# Form birefringence of a deep-subwavelength line grating: limits and scaling

## 1. Model and dimensionless groups

Lines of relative permittivity $\varepsilon_1$ and width $w=fp$ alternate with gaps of permittivity $\varepsilon_2>0$ and width $s=gp$. Here $p$ is the period, $f$ the fill fraction and $g=1-f$. The lines run along $y$, repeat along $x$ and are unbounded along $z$. Both media are local, isotropic and nonmagnetic.

A wave of vacuum wavelength $\lambda$ travels along $z$ as $\exp(ik_0nz-i\omega t)$, with $k_0=2\pi/\lambda$ and the same field in each period. Its effective permittivity is $\varepsilon=n^2$. The TE wave has its electric field along the lines, and the TM wave its magnetic field. Form birefringence here means $\varepsilon_{\rm TE}-\varepsilon_{\rm TM}$.

For copper lines in a low-k dielectric we substitute a model: a lossless free-electron metal, $\varepsilon_1=1-(\lambda/\lambda_p)^2$, with an assumed plasma wavelength $\lambda_p$ of 140 nm, and an assumed $\varepsilon_2$ of 2.5. We take $f=1/2$ and a wavelength of 10 µm, where $\varepsilon_1$ is -5101. All numbers below belong to this model.

**Predict:** how many dimensionless groups determine $\varepsilon/\varepsilon_2$?

Three do. Maxwell's equations contain the lengths through $f$ and $q=k_0p$, and multiplying both permittivities by a constant is equivalent to rescaling $k_0^2$. The groups are therefore $f$, $\varepsilon_1/\varepsilon_2$ and $q^2\varepsilon_2$. The product of the last two, $q^2\varepsilon_1$, can be large in magnitude even when $p\ll\lambda$.

## 2. The mode equation

Let $\psi$ be $E_y$ for TE and $H_y$ for TM. In medium $j$,

$$\psi''+\kappa_j^2\psi=0,\qquad \kappa_j^2=k_0^2(\varepsilon_j-\varepsilon).$$

Continuity of the tangential fields makes $\psi$ and $\sigma_j\psi'$ continuous, with $\sigma_j=1$ for TE and $\sigma_j=1/\varepsilon_j$ for TM. We follow the mode that becomes uniform as $p\to0$. It is a cosine about the centre of each line and each gap, so matching $\sigma_j\psi'/\psi$ at a wall gives

$$\sigma_1\kappa_1\tan\frac{\kappa_1w}{2}+\sigma_2\kappa_2\tan\frac{\kappa_2s}{2}=0.\tag{1}$$

Suppose that $|\kappa_1|w\ll1$ and $|\kappa_2|s\ll1$. With $\tan t=t+t^3/3+\dots$, $f_1=f$ and $f_2=g$, equation (1) becomes

$$\sum_{j=1}^{2}\sigma_jf_j\left[(\varepsilon_j-\varepsilon)+\frac{q^2f_j^2}{12}(\varepsilon_j-\varepsilon)^2+\dots\right]=0.\tag{2}$$

## 3. Vanishing period

**Predict:** which average of the permittivities does each wave see as $q\to0$?

The first term of (2) makes $\varepsilon$ the mean of the $\varepsilon_j$ with weights $\sigma_jf_j$. Calling the TE limit $\varepsilon_\parallel$ and the TM limit $\varepsilon_\perp$,

$$\varepsilon_\parallel=f\varepsilon_1+g\varepsilon_2,\qquad \frac1{\varepsilon_\perp}=\frac f{\varepsilon_1}+\frac g{\varepsilon_2}.\tag{3}$$

Put $\Delta=\varepsilon_1-\varepsilon_2$ and $D=f\varepsilon_2+g\varepsilon_1$. Then $\varepsilon_\perp=\varepsilon_1\varepsilon_2/D$ and $\varepsilon_\parallel D-\varepsilon_1\varepsilon_2=fg\Delta^2$, so

$$B\equiv\varepsilon_\parallel-\varepsilon_\perp=\frac{f(1-f)(\varepsilon_1-\varepsilon_2)^2}{f\varepsilon_2+(1-f)\varepsilon_1}.\tag{4}$$

**Predict:** does $B$ remain quadratic in $\Delta$ at large contrast?

It becomes linear. With $u=g\Delta/\varepsilon_2$, equation (4) takes two equivalent forms,

$$B=f\Delta\,\frac{u}{1+u}=\frac{f\Delta^2/\varepsilon_1}{1+f\varepsilon_2/(g\varepsilon_1)},$$

whose geometric series give three regimes.

| Regime | Condition | $B$ with its first correction |
|---|---|---|
| Weak contrast or narrow gaps | $\lvert u\rvert\ll1$ | $(fg\Delta^2/\varepsilon_2)(1-u)$ |
| Strong contrast | $\lvert u\rvert\gg1$ | $f\Delta\,(1-1/u)$ |
| Sparse lines | $f\ll1$ and $f\varepsilon_2\ll\lvert\varepsilon_1\rvert$ | $(f\Delta^2/\varepsilon_1)(1-f\varepsilon_2/\varepsilon_1)$ |

The first two cross over at $|u|=1$, that is, at the gap fraction $g=\varepsilon_2/|\Delta|$, which is 4.90 × 10⁻⁴ in the model. For a lossless metal this point is $u=-1$, a pole of (4). At $f=1/2$ the model has $u$ = -1021, in the strong-contrast regime.

There $\varepsilon_\parallel$ is -2549, $\varepsilon_\perp$ is 5.002 and $B$ is -2554. The TE wave is evanescent, with an amplitude decay length $1/(k_0\sqrt{-\varepsilon_\parallel})$ of 31.5 nm. The TM wave propagates with index 2.24, because

$$\varepsilon_\perp=\frac{\varepsilon_2}{g}\left(1-\frac{f\varepsilon_2}{g\varepsilon_1}+\dots\right)$$

tends to a positive value independent of the metal.

If $\varepsilon_1$ acquires an imaginary part, (3) gives $\operatorname{Im}\varepsilon_\parallel=f\operatorname{Im}\varepsilon_1$ and $\operatorname{Im}\varepsilon_\perp=f|\varepsilon_\perp/\varepsilon_1|^2\operatorname{Im}\varepsilon_1$. For weak loss the second is 9.6 × 10⁻⁷ times the first in the model.

## 4. Leading corrections in the period

**Predict:** is $p\ll\lambda$ enough to justify (3) and (4)?

Insert the limits (3) into the $q^2$ term of (2). For TE, $\varepsilon_1-\varepsilon_\parallel=g\Delta$ and $\varepsilon_2-\varepsilon_\parallel=-f\Delta$. Since $f^3g^2+g^3f^2=f^2g^2$,

$$\varepsilon_{\rm TE}=\varepsilon_\parallel+\frac{q^2}{12}f^2g^2\Delta^2+O(q^4).\tag{5}$$

For TM, $\varepsilon_1-\varepsilon_\perp=g\Delta\varepsilon_1/D$ and $\varepsilon_2-\varepsilon_\perp=-f\Delta\varepsilon_2/D$, so

$$\varepsilon_{\rm TM}=\varepsilon_\perp\left[1+\frac{q^2}{12}\,\frac{f^2g^2\Delta^2\varepsilon_\parallel}{D^2}\right]+O(q^4).\tag{6}$$

For a metal, define the skin depth $\delta=1/(k_0\sqrt{-\varepsilon_1})$, so that $q^2\varepsilon_1=-p^2/\delta^2$. When $|\varepsilon_1|\gg\varepsilon_2/(fg)$, the relative corrections reduce to

$$\frac{\varepsilon_{\rm TE}}{\varepsilon_\parallel}-1\simeq-\frac{fg^2}{12}\frac{p^2}{\delta^2},\qquad \frac{\varepsilon_{\rm TM}}{\varepsilon_\perp}-1\simeq-\frac{f^3}{12}\frac{p^2}{\delta^2}.\tag{7}$$

The answer is no: the period must be compared with $\delta$, which is 22.3 nm in the model. At $f=1/2$ both corrections equal $-p^2/(96\delta^2)$. They reach one per cent at a period of 21.8 nm, when the wavelength is already 458 periods long.

**Predict:** does a longer wavelength remove these corrections?

It does not in this model. The skin depth is $\delta=(\lambda_p/2\pi)(1-\lambda_p^2/\lambda^2)^{-1/2}$, which tends to $\lambda_p/2\pi$ as $\lambda\to\infty$. The corrections (7) therefore tend to nonzero constants.

## 5. Lines wider than the skin depth

For $|\varepsilon|\ll|\varepsilon_1|$ we have $\kappa_1\simeq i/\delta$, and $\kappa_1\tan(\kappa_1w/2)$ in (1) becomes $-\tanh(w/2\delta)/\delta$.

**Predict:** what replaces $\varepsilon_2/g$ when the TM field no longer fills the metal?

Use $1/\varepsilon_1=-k_0^2\delta^2$ and linearise the gap tangent. Equation (1) then reads $\delta\tanh(w/2\delta)+(\varepsilon_2-\varepsilon)s/(2\varepsilon_2)=0$, so

$$\varepsilon_{\rm TM}\simeq\varepsilon_2\left[1+\frac{2\delta}{s}\tanh\frac{w}{2\delta}\right].\tag{8}$$

This solution has $|\kappa_2s|^2\le2k_0^2\varepsilon_2\delta s$, so the linearisation is consistent when $2k_0^2\varepsilon_2\delta s\ll1$.

For $w\ll\delta$, equation (8) returns $\varepsilon_2(1+w/s)=\varepsilon_2/g$ and the TM correction in (7). For $w\gg\delta$ it gives $\varepsilon_2(1+2\delta/s)$: one skin depth at each wall replaces the line width. The two asymptotes cross at $w=2\delta$, a period of 89.1 nm in the model.

**Predict:** what limits the TE wave when both $w$ and $s$ greatly exceed $\delta$?

The gap width does. Equation (1) becomes $\cot(\kappa_2s/2)=\kappa_2\delta$. Its lowest root satisfies $\kappa_2s/2=\pi/2-\kappa_2\delta$ to first order in $\kappa_2\delta$. Hence $\kappa_2\simeq\pi/(s+2\delta)$ and

$$\varepsilon_{\rm TE}\simeq\varepsilon_2-\left[\frac{\lambda}{2(s+2\delta)}\right]^2.\tag{9}$$

For $s\ll\lambda/(2\sqrt{\varepsilon_2})$ the leading term is $-(\pi/k_0s)^2$. It meets the small-period value $\varepsilon_\parallel\simeq-f/(k_0\delta)^2$ at $s=\pi\delta/\sqrt f$, a period of 198 nm. The TE wave starts to propagate when (9) passes through zero, at $s+2\delta=\lambda/(2\sqrt{\varepsilon_2})$, a period of 6.24 µm.

## 6. The regimes in numbers

The table compares numerical roots of (1) for the model with the approximations. Each approximate entry lies within two per cent of its root.

| $p$ (nm) | $\varepsilon_{\rm TE}$, root | $\varepsilon_{\rm TE}$, approximation | $\varepsilon_{\rm TM}$, root | $\varepsilon_{\rm TM}$ from (8) |
|---|---|---|---|---|
| 20 | -2528 | -2528 from (5) | 4.961 | 4.959 |
| 50 | -2416 | -2415 from (5) | 4.769 | 4.767 |
| 100 | -2038 | -2014 from (5) | 4.302 | 4.301 |
| 500 | -284.8 | -285.6 from (9) | 2.946 | 2.946 |
| 2000 | -20.4 | -20.4 from (9) | 2.612 | 2.611 |

At a period of 100 nm, equation (4) overstates the magnitude of the birefringence by 25 per cent. At 2000 nm it does so by a factor of 111.

For a strongly metallic line at fixed $f$, the subwavelength range thus splits in two. For $p\ll\delta$, equation (4) holds, and its leading term $-f(\lambda/2\pi\delta)^2$ is independent of the period. For $\delta\ll p\ll\lambda/\sqrt{\varepsilon_2}$, equations (8) and (9) give the leading term $-(\lambda/2gp)^2$, which falls in magnitude as $p^{-2}$ and is independent of the metal's permittivity.

The magnitude of the birefringence from the roots of (1) is compared below with the limit (4) and with the wide-line forms (8) and (9), as the period varies in the model at $f=1/2$ and $\lambda$ = 10 µm. The roots stay within about one per cent of (4) up to a period of 21.8 nm and then fall below it. Beyond the TE crossover at 198 nm they follow (8) and (9) and approach the $p^{-2}$ decline.

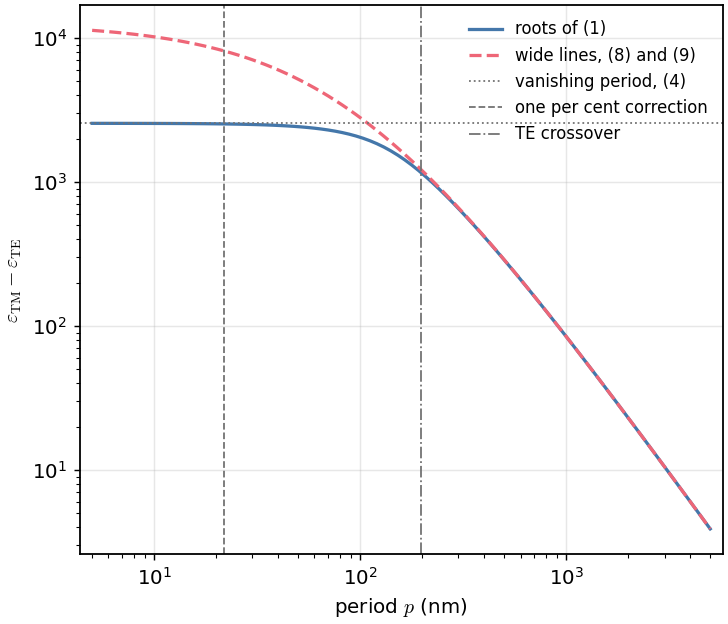

